Mass and anharmonicity from a linearised velocity autocorrelation function

1. The problem

An atom vibrates along one axis in a rigid, symmetric cage, a model for a hydrogen isotope at a defect site in a gate oxide. Its displacement q and momentum p obey the assumed Hamiltonian

H = p²/2m + V(q),  V(q) = ½mω²q² + λq⁴,  λ > 0.  (1)

The mass m, the angular frequency ω and the quartic coefficient λ are unknown. The atom starts in thermal equilibrium at T = 300 K and exchanges no energy with its surroundings afterwards. Its velocity autocorrelation function C(t) is the average product of the velocity at time zero and the velocity at time t.

A trajectory calculation draws starting points from the quantum thermal distribution and moves them by Newton's law. Its output is an oscillating C(t) with falling crests, numbered from zero at t = 0. The following readings are made for this exercise and rounded as data are:

Crest 0: height C₀ = 2.48 nm²/ps² at t = 0
Crest 80: height C₁ = 1.19 nm²/ps² at t₁ = 3.323 ps
Crest 160: height C₂ = 0.47 nm²/ps² at t₂ = 6.652 ps

Each height has a standard uncertainty of 0.02 nm²/ps², and each of the times t₁ and t₂ one of 0.002 ps. The errors are taken as independent. We infer m, ω and λ from C₀, C₁ and t₁, and keep the last crest as a check. All inferred values belong to the model (1).

2. From two quantum paths to one classical trajectory

For operators A and B define the correlation function

C_AB(t) = Tr[ρA B(t)],  B(t) = exp(iHt/ħ) B exp(−iHt/ħ),

where ρ is the density operator exp(−H/k_BT), normalised to unit trace. The Wigner transform turns an operator X into a function of position and momentum:

X_W(q,p) = ∫ dΔ exp(−ipΔ/ħ) ⟨q + Δ/2|X|q − Δ/2⟩.  (2)

In this section and the next, V is any smooth, time-independent potential for which ρ exists.

Let K(x_N,x₀) be the amplitude to travel from x₀ to x_N in the time t. Written out in positions, the trace is

C_AB(t) = ∫ dx₀ dy₀ dx_N dy_N ⟨x₀|ρA|y₀⟩ K*(y_N,y₀) ⟨y_N|B|x_N⟩ K(x_N,x₀).

By Feynman's formula, K is a sum over paths x weighted by exp(iS[x]/ħ), where S is the action. Its conjugate K* is a sum over paths y weighted by exp(−iS[y]/ħ). Cut the time into N slices of length ε, with N → ∞ at the end. The two sums then carry the joint prefactor (m/2πħε)^N.

Describe the forward path x and the backward path y by their mean q = (x + y)/2 and their difference Δ = x − y, a change of variables with unit Jacobian. The potential enters the phase through

V(q + Δ/2) − V(q − Δ/2) = V′(q)Δ + V‴(q)Δ³/24 + …  (3)

Linearisation means keeping the first term on the right. The kinetic part of S[x] − S[y] is the sum of m(q_(k+1) − q_k)(Δ_(k+1) − Δ_k)/ε over the slices, which is already linear in Δ. Summation by parts gives

S[x] − S[y] ≈ p_tΔ_N − p₀Δ₀ − Σ Δ_k [m(q_(k+1) − 2q_k + q_(k−1))/ε + εV′(q_k)].  (4)

The sum runs from k = 1 to N − 1, and the end momenta are p₀ = m(q₁ − q₀)/ε and p_t = m(q_N − q_(N−1))/ε.

Each interior Δ_k now appears in a pure phase, so its integral gives 2πħ times a delta function of the square bracket. Setting that bracket to zero is Newton's law in finite differences: the mean path is a classical trajectory. Integrating the delta function over q_(k+1) leaves a factor 2πħε/m, and the N − 1 such factors cancel all but one power of the prefactor. The remaining measure is (m/2πħε) dq₀ dq₁ = dq₀ dp₀/(2πħ).

By definition (2), the integral over Δ₀ produces [ρA]_W at the start of the trajectory, and the integral over Δ_N produces B_W at its end. With f Cartesian coordinates the same steps apply to each, and

C_AB(t) ≈ (2πħ)^(−f) ∫ dq dp [ρA]_W(q,p) B_W(q_t,p_t).  (5)

Here (q_t,p_t) is the point reached classically from (q,p) after the time t. Equation (5) is the linearised semiclassical, or classical Wigner, correlation function.

3. What linearisation drops

For one coordinate, definition (2) gives Tr[XY] = (2πħ)^(−1) ∫ dq dp X_W Y_W. The full quantum correlation function therefore has the form (5), with the transform of B(t) in place of B_W(q_t,p_t). Call that transform b(q,p,t).

In the Heisenberg equation dB(t)/dt = (i/ħ)[H,B(t)], the potential multiplies the position matrix element of B(t) by i/ħ times the difference (3). Under the transform (2), each factor Δ becomes iħ ∂/∂p. Adding the kinetic contribution gives the Moyal equation

∂b/∂t = (p/m) ∂b/∂q − V′ ∂b/∂p + (ħ²/24) V‴ ∂³b/∂p³ + …  (6)

The first two terms on the right are classical motion, with the solution B_W(q_t,p_t). The term in ħ²V‴/24 is thus the first one that (5) omits, and the later ones contain higher odd derivatives of V and higher powers of ħ.

Equation (5) consequently agrees with quantum mechanics in three cases. At t = 0 nothing has evolved, and the trace rule gives the equality. For a harmonic potential V‴ and all higher derivatives vanish, so the equality holds at every time. In the classical limit, ħ → 0 at fixed T and t with smooth A_W and B_W independent of ħ, the extra terms of (6) vanish and both sides tend to the classical Boltzmann average.

4. The forward model

Take A = B = v = p/m and let C(t) be the real part of C_vv(t). Definition (2) gives [ρv]_W = ρ_W p/m + (iħ/2m) ∂ρ_W/∂q. Since ρ is Hermitian, ρ_W is real, and the real part of (5) is

C(t) = (2πħ)^(−1) ∫ dq dp ρ_W(q,p) v v_t,  (7)

with v_t = p_t/m. This is the quantity that the readings represent.

Introduce the action variable I and the angle θ by q = √(2I/mω) cos θ and p = −√(2mωI) sin θ. Then dq dp = dI dθ, and the harmonic part of H equals ωI. Its thermal Wigner function is the Gaussian

ρ_W = (1/s) exp(−I/(ħs)),  s = ½ coth(ξ/2),  ξ = ħω/k_BT.  (8)

The mean of I is ħs. As T → 0, s tends to ½, so zero-point motion leaves a spread of starting amplitudes.

The angle average of cos⁴θ is 3/8, which turns λq⁴ into 3λI²/(2m²ω²). The derivative of the averaged energy with respect to I is the frequency of a trajectory:

Ω(I) = ω + κI/ħ,  κ = 3λħ/(m²ω²).  (9)

Define γ = κs, the standard deviation of Ω over the distribution (8). Our premise from here on is weak anharmonicity: the limit γ/ω → 0 at fixed γt and s. In this limit the thermal state is (8), and by the averaging theorem each trajectory keeps its I while θ advances at the rate Ω(I).

The angle average of v v_t is then (ωI/m) cos Ωt. With J = I/ħ, equation (7) becomes

C(t) = (ħω/m) ∫ dJ (J/s) exp(−J/s) cos[(ω + κJ)t],

with J running from 0 to ∞. Writing the cosine as the real part of an exponential gives

C(t) = C₀ Re[exp(iωt)/(1 − iγt)²] = C₀ cos(ωt + 2 arctan γt)/(1 + γ²t²),  C₀ = ħωs/m.  (10)

The crests fall because trajectories of different amplitude run at different frequencies and drift out of step.

5. Inverting the readings

The logarithmic slope of the envelope 1/(1 + γ²t²) is at most γ in magnitude. In the limit γ/ω → 0, crest n therefore lies where the phase in (10) equals 2πn, and its height is C₀ times the envelope. With r = C₀/C₁, u = γt₁ and n = 80, the unknowns follow one after another:

u = √(r − 1),  γ = u/t₁,  ω = (2πn − 2 arctan u)/t₁,
m = ħωs/C₀,  κ = γ/s,  λ = κm²ω²/(3ħ).  (11)

The first line gives u = 1.04, γ = 0.313 ps⁻¹ and ω = 150.78 ps⁻¹. The small parameter of the model is γ/ω = 0.0021. The known temperature then fixes ξ = 3.84 and s = 0.522. The second line gives m = 2.015 amu, κ = 0.600 ps⁻¹ and λ = 0.302 eV/Å⁴.

With these parameters, (10) places crest 160 at 6.652 ps with a height of 0.464 nm²/ps². Both predictions lie within one standard uncertainty of the readings that were kept back.

6. How the errors carry through

Write the relative errors of the data as a = δC₀/C₀, b₁ = δC₁/C₁ and c = δt₁/t₁, and work to first order in them. Differentiating u² = r − 1 gives 2u δu = (1 + u²)(a − b₁). Hence

δγ/γ = G(a − b₁) − c,  G = (1 + u²)/(2u²).

The phase correction 2 arctan u changes by 2δu/(1 + u²) = (a − b₁)/u, so

δω/ω = −w(a − b₁) − c,  w = 1/(uωt₁).

The thermal factor follows the frequency as δs/s = −η δω/ω, where η = ξ/sinh ξ. The second line of (11) then yields

δm/m = (1 − η) δω/ω − a,
δκ/κ = δγ/γ + η δω/ω,
δλ/λ = δγ/γ + (4 − η) δω/ω − 2a.

The errors of γ and ω come from the same readings, so each line must be reduced to a, b₁ and c before squares are added. With G = 0.961, w = 0.00192 and η = 0.165, the reduction gives

δm/m = −1.00 a + 0.00160 b₁ − 0.835 c,
δκ/κ = 0.961 (a − b₁) − 1.17 c,
δλ/λ = −1.05 a − 0.954 b₁ − 4.83 c.

The standard uncertainties of a, b₁ and c are 0.81 %, 1.7 % and 0.060 %. Because these errors are independent, the variance of each result is the sum of the squares of coefficient times uncertainty. Within the model (10),

ω = (150.78 ± 0.09) ps⁻¹,
m = (2.015 ± 0.016) amu,
κ = (0.600 ± 0.011) ps⁻¹,
λ = (0.302 ± 0.006) eV/Å⁴.

The height C₁ supplies 76 % of the variance of λ, so it is the reading whose improvement helps λ most.

The same formulas select the best crest for measuring γ. Give both heights the same absolute uncertainty σ and set the timing error to zero. The relative uncertainty of γ is then

(σ/C₀) r √(1 + r²)/[2(r − 1)].

It diverges for r → 1, where the crests have not yet fallen, and for r → ∞, where they are lost in the noise. Its derivative vanishes at r³ − 2r² − 1 = 0, which gives r = 2.21. The crest used here has r = 2.08, and its uncertainty is within one percent of that minimum.

7. What the parameters mean

The inferred mass agrees within its uncertainty with deuterium, 2.014 amu, and lies 62 standard uncertainties above protium, 1.008 amu. Reading the same C₀ by classical equipartition, C₀ = k_BT/m, would give 1.006 amu and point to the wrong isotope. The two estimates differ by the factor ξs = 2.00, which enters through the quantum starting distribution (8).

The parameters also determine the full quantum correlation function in the same weak-anharmonicity limit. First-order perturbation theory gives the levels

E_j = ħω(j + ½) + (ħκ/4)(2j² + 2j + 1),  j = 0, 1, 2, …

The transition from j to j + 1 has the angular frequency ω + κ(j + 1). Successive transition energies are therefore spaced by ħκ = (0.395 ± 0.007) meV.

The squared velocity matrix element of that transition is (ħω/2m)(j + 1). The populations are P_j = (1 − z)z^j, with z = exp(−ξ). Adding upward and downward transitions gives the real part of the quantum function,

C_Q(t) = (ħω/2m) Σ (j + 1)(P_j + P_(j+1)) cos[(ω + κ(j + 1))t].

The series Σ (j + 1)ζ^j = 1/(1 − ζ)², taken at ζ = z exp(iκt), and the identity 2s = (1 + z)/(1 − z) reduce this to

C_Q(t) = C₀ Re[exp(iωt)/(cos(κt/2) − 2is sin(κt/2))²].  (12)

Equations (10) and (12) coincide at t = 0, for κ = 0, and in the classical limit κ → 0 at fixed γ, as Section 3 requires. For the potential (1) the series (6) ends with the term ħ²λq ∂³b/∂p³, so this one term causes the whole difference between them.

The envelope of (12) is 1/[1 + (4s² − 1) sin²(κt/2)]. At t₁ it equals 0.940, against 0.480 for the linearised readings. Its lowest value is 1/(4s²) = 0.918, and it returns to 1 at t = 2π/κ = 10.5 ps. As T → 0 it equals 1 at all times, while the linearised envelope still falls with γ = κ/2. The falling crests in the readings thus measure the anharmonicity of the cage, and they do not represent a lifetime of the quantum vibration.

The linearised envelope falls steadily through the three readings, while the quantum envelope dips by only 8.2 % and recovers fully at t = 2π/κ. The curves are the envelopes of (10) and (12), multiplied by C₀ and plotted against time for the same inferred κ = 0.600 ps⁻¹ and s = 0.522. The first two readings fix the parameters, so only the third tests the linearised curve.

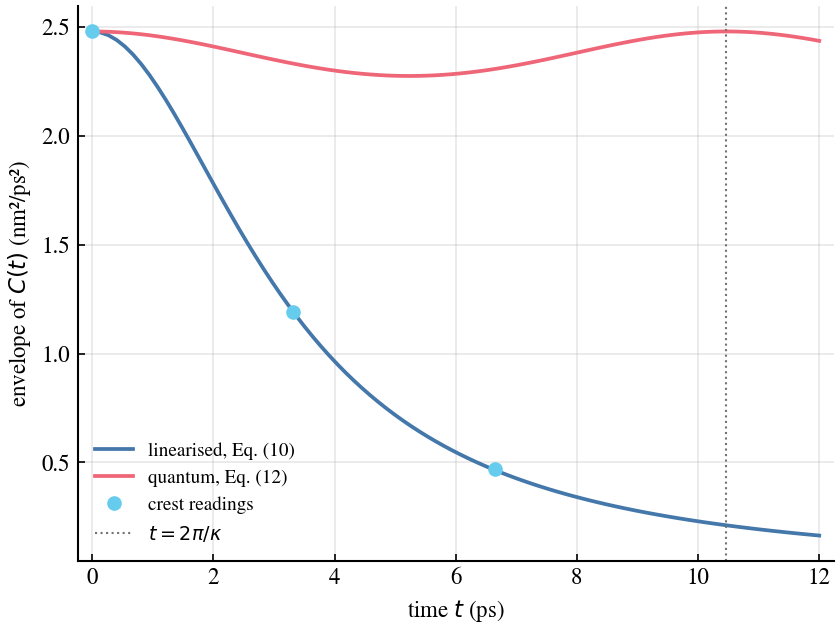

